Components of L and L² in spherical coordinates

1. Premises and conventions

(a) In the position representation the momentum is p = −iħ∇. With 𝐫 = (x, y, z) on right-handed axes, the orbital angular momentum is

  L = 𝐫 × p = −iħ 𝐫 × ∇.   (1)

Define L± = L_x ± iL_y and L² = L_x² + L_y² + L_z².

(b) The operators act on scalar wave functions ψ that are smooth away from the origin. Mixed partial derivatives may therefore be taken in either order. Spin is not included.

(c) The polar angle θ is measured from the +z axis, and the azimuth φ from +x towards +y:

  x = r sinθ cosφ,  y = r sinθ sinφ,  z = r cosθ.   (2)

We work at r > 0 and 0 < θ < π, with ψ of period 2π in φ. On the z axis φ is undefined; there, for r > 0, the values of Lψ and L²ψ follow by continuity.

(d) The symbols ∂_r, ∂_θ, ∂_φ denote derivatives with the other two spherical coordinates held fixed. An operator acts on everything to its right. A factor written to the left of a derivative is not differentiated by it.

2. The gradient

Differentiate (2) with respect to each coordinate:

  ∂_r 𝐫 = e_r,  ∂_θ 𝐫 = r e_θ,  ∂_φ 𝐫 = r sinθ e_φ,

where, in Cartesian components,

  e_r = (sinθ cosφ, sinθ sinφ, cosθ),
  e_θ = (cosθ cosφ, cosθ sinφ, −sinθ),
  e_φ = (−sinφ, cosφ, 0).   (3)

Direct multiplication shows that these vectors have unit length, are mutually orthogonal and form a right-handed set:

  e_r × e_θ = e_φ,  e_θ × e_φ = e_r,  e_φ × e_r = e_θ.   (4)

For any coordinate q the chain rule reads ∂_q ψ = (∂_q 𝐫)·∇ψ. Hence

  ∂_r ψ = e_r·∇ψ,  ∂_θ ψ = r e_θ·∇ψ,  ∂_φ ψ = r sinθ e_φ·∇ψ.

These equations give the three projections of ∇ψ on an orthonormal basis. Reassembling the vector,

  ∇ = e_r ∂_r + e_θ (1/r) ∂_θ + e_φ (1/(r sinθ)) ∂_φ.   (5)

3. The Cartesian components of L

Insert 𝐫 = r e_r and (5) into (1). The radial derivative drops out because e_r × e_r = 0. In the other two terms the factor r cancels the factor 1/r. By (4), e_r × e_θ = e_φ and e_r × e_φ = −e_θ, so

  L = −iħ [e_φ ∂_θ − e_θ (1/sinθ) ∂_φ].   (6)

Project on the fixed axes with (3). The x components of e_φ and e_θ are −sinφ and cosθ cosφ. The y components are cosφ and cosθ sinφ. Therefore

  L_x = iħ (sinφ ∂_θ + cotθ cosφ ∂_φ),   (7)
  L_y = iħ (−cosφ ∂_θ + cotθ sinφ ∂_φ).   (8)

The z component of e_φ is zero. That of e_θ is −sinθ, which cancels the factor −1/sinθ in (6):

  L_z = −iħ ∂_φ.   (9)

4. The ladder operators

Combine (7) and (8):

  L± = iħ [(sinφ ∓ i cosφ) ∂_θ + cotθ (cosφ ± i sinφ) ∂_φ].

Euler's formula gives cosφ ± i sinφ = exp(±iφ) and sinφ ∓ i cosφ = ∓i exp(±iφ). Take out the exponential and use i(∓i) = ±1:

  L± = ħ exp(±iφ) (±∂_θ + i cotθ ∂_φ).   (10)

5. The square of L

Expand the two products of ladder operators, keeping the order of the factors:

  L₊L₋ = L_x² + L_y² − i[L_x, L_y],
  L₋L₊ = L_x² + L_y² + i[L_x, L_y].

The commutator cancels in the sum, so

  L² = ½ (L₊L₋ + L₋L₊) + L_z².   (11)

Both products can be evaluated at once. Let s = ±1, and write L_s for L₊ or L₋ accordingly. By (10),

  L_(−s) ψ = ħ exp(−isφ) u,  with u = −s ∂_θ ψ + i cotθ ∂_φ ψ.

Now apply L_s. Its φ derivative also acts on exp(−isφ) and produces the extra term (i cotθ)(−is) u = s cotθ u. The two exponentials then cancel:

  L_s L_(−s) ψ = ħ² (s ∂_θ u + i cotθ ∂_φ u + s cotθ u).

With s² = 1 and d(cotθ)/dθ = −1/sin²θ, the three terms are

  s ∂_θ u = −∂_θ²ψ − (is/sin²θ) ∂_φ ψ + is cotθ ∂_θ∂_φ ψ,
  i cotθ ∂_φ u = −is cotθ ∂_φ∂_θ ψ − cot²θ ∂_φ²ψ,
  s cotθ u = −cotθ ∂_θ ψ + is cot²θ ∂_φ ψ.

The mixed derivatives cancel by premise (b). The terms in ∂_φ ψ combine through cot²θ − 1/sin²θ = −1. This leaves

  L_s L_(−s) = −ħ² (∂_θ² + cotθ ∂_θ + cot²θ ∂_φ² + is ∂_φ).   (12)

The difference of the two cases is the commutator [L₊, L₋] = −2iħ² ∂_φ = 2ħL_z. In their half sum the term containing s cancels. Add L_z² = −ħ² ∂_φ², as (11) requires, and use 1 + cot²θ = 1/sin²θ:

  L² = −ħ² [∂_θ² + cotθ ∂_θ + (1/sin²θ) ∂_φ²].

By the product rule, (1/sinθ) ∂_θ (sinθ ∂_θ) = ∂_θ² + cotθ ∂_θ. Thus

  L² = −ħ² [(1/sinθ) ∂_θ (sinθ ∂_θ) + (1/sin²θ) ∂_φ²].   (13)

No coefficient in (13) depends on φ, so [L², L_z] = 0.

6. Commutation with functions of r

Let Λ be any of L_x, L_y, L_z, L₊, L₋, L². By (7)–(10) and (13), Λ is a sum of angular derivatives multiplied by functions of the angles. These derivatives are taken at fixed r. For a smooth function f(r), therefore,

  ∂_θ (fψ) = f ∂_θ ψ,  ∂_φ (fψ) = f ∂_φ ψ.

Repeating this for the second derivatives gives Λ(fψ) = f Λψ for every ψ, that is,

  [Λ, f(r)] = 0.   (14)

For a product ψ = R(r) Y(θ, φ) it follows that Λψ = R ΛY. If Y is an eigenfunction of Λ, then so is RY, with the same eigenvalue for any nonzero radial factor R.

7. L² in the kinetic energy

The vectors (3) do not depend on r. Their angular derivatives are

  ∂_θ e_r = e_θ,  ∂_θ e_θ = −e_r,  ∂_θ e_φ = 0,
  ∂_φ e_r = sinθ e_φ,  ∂_φ e_θ = cosθ e_φ,  ∂_φ e_φ = −sinθ e_r − cosθ e_θ.

Apply (5) as a divergence to a field v = v_r e_r + v_θ e_θ + v_φ e_φ, differentiating the basis vectors as well as the components:

  ∇·v = ∂_r v_r + (v_r + ∂_θ v_θ)/r + (sinθ v_r + cosθ v_θ + ∂_φ v_φ)/(r sinθ).

Set v = ∇ψ, with the components given by (5). The angular terms reproduce the bracket of (13), divided by r²:

  ∇² = ∂_r² + (2/r) ∂_r − L²/(ħ²r²).

The kinetic energy operator of an electron of mass mₑ is then

  T = −(ħ²/(2mₑ)) [∂_r² + (2/r) ∂_r] + L²/(2mₑr²).   (15)

By (14), the order of L² and 1/r² in the last term does not matter.

8. Illustration: the 3d electron of free Ti³⁺

Model the ion as one electron outside a fixed, spherically symmetric core, with spin omitted. Write the eigenvalues of L² and L_z as ħ²l(l + 1) and ħm. A 3d orbital has l = 2 and no radial node. Take the orbital ψ = R(r) Y₂₁(θ, φ), with

  R = N r² exp(−r/b),
  Y₂₁ = A sinθ cosθ exp(iφ),  A = −√(15/(8π)).

The form of R and the length b = 0.02 nm are assumptions of the model. The sign of A is a phase convention. Its magnitude normalises Y₂₁ on the unit sphere. The integral

  ∫₀^∞ rⁿ exp(−2r/b) dr = n! (b/2)ⁿ⁺¹   (16)

gives N² = (2/b)⁷/6! for the condition ∫₀^∞ R² r² dr = 1. By (14), R passes through every angular momentum operator.

Component along z. Equation (9) acts on exp(iφ) and gives L_z ψ = ħψ. So m = 1, and the eigenvalue is 1.05 × 10⁻³⁴ J s.

Square of L. Put S = sinθ cosθ, so that S′ = cos 2θ and S″ = −4S. Using cos 2θ = 1 − 2 sin²θ,

  S″ + cotθ S′ = (−4 + cos 2θ/sin²θ) S = (−6 + 1/sin²θ) S.

Since ∂_φ²ψ = −ψ, equation (13) becomes

  L²ψ = ħ² [(6 − 1/sin²θ) + 1/sin²θ] ψ = 6ħ²ψ.

The first term in the bracket comes from the θ derivatives and the second from the φ derivatives. At three angles their values and their sum are

  θ = 0.5 rad:  1.649 + 4.351 = 6.000
  θ = 0.8 rad:  4.057 + 1.943 = 6.000
  θ = 1.2 rad:  4.849 + 1.151 = 6.000

The sum is l(l + 1) with l = 2, as a d orbital requires. The square root of the eigenvalue of L² is √6 ħ = 2.58 × 10⁻³⁴ J s.

How do the θ and φ derivatives share the eigenvalue at other angles? The plot shows both terms of the bracket and their sum against θ for l = 2 and m = 1, with the values listed above marked as points. At θ = π/2 the θ derivatives supply 5 and the φ derivatives 1; towards the z axis the two terms diverge with opposite signs, while their sum stays at 6.

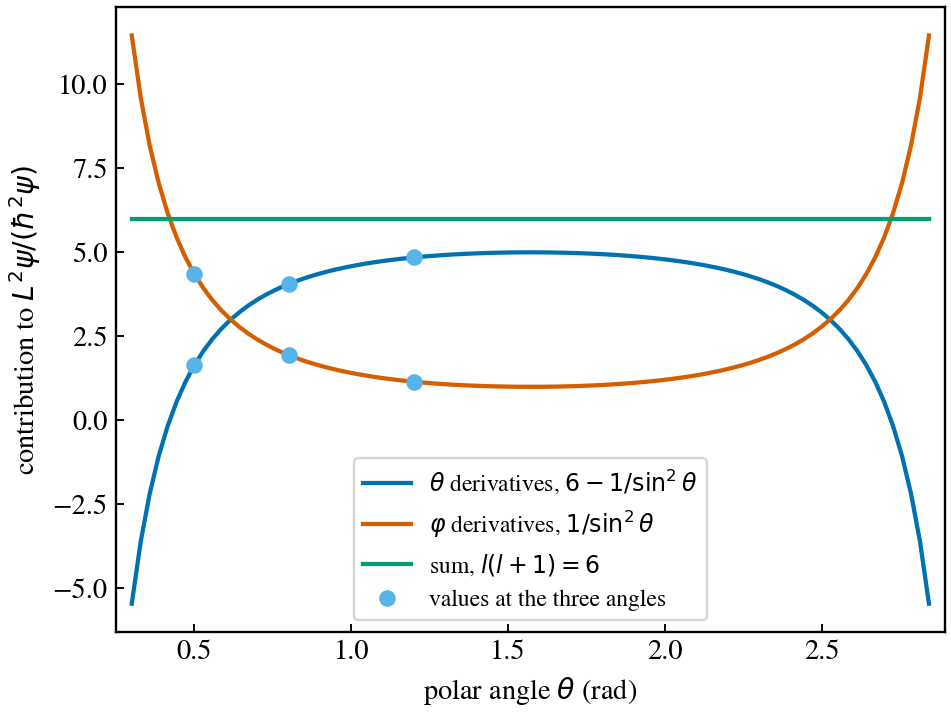

Ladder operators. On this orbital i cotθ ∂_φ acts as multiplication by −cotθ, and S cotθ = cos²θ. Equation (10) gives

  L₊Y₂₁ = ħA exp(2iφ) (cos 2θ − cos²θ) = 2ħ Y₂₂,
  L₋Y₂₁ = −ħA (cos 2θ + cos²θ) = √6 ħ Y₂₀,

where the normalised functions with m = 2 and m = 0 are

  Y₂₂ = √(15/(32π)) sin²θ exp(2iφ),
  Y₂₀ = √(5/(16π)) (3cos²θ − 1).

Each operator changes m by one unit and leaves R unchanged. None of these angular results depends on b.

Kinetic energy. From (16), ⟨1/r⟩ = 1/(3b) and ⟨1/r²⟩ = 2/(15b²). The last term of (15) has the mean value

  T_ang = (6ħ²/(2mₑ)) ⟨1/r²⟩ = 2ħ²/(5mₑb²) = 76.2 eV.

For the radial term, differentiation gives R″ + (2/r)R′ = (6/r² − 6/(br) + 1/b²) R. The mean of this bracket is (4/5 − 2 + 1)/b² = −1/(5b²), so

  T_rad = ħ²/(10mₑb²) = 19.0 eV.

The model's 3d electron has a total mean kinetic energy ħ²/(2mₑb²) = 95.2 eV, of which the L² term supplies 4/5.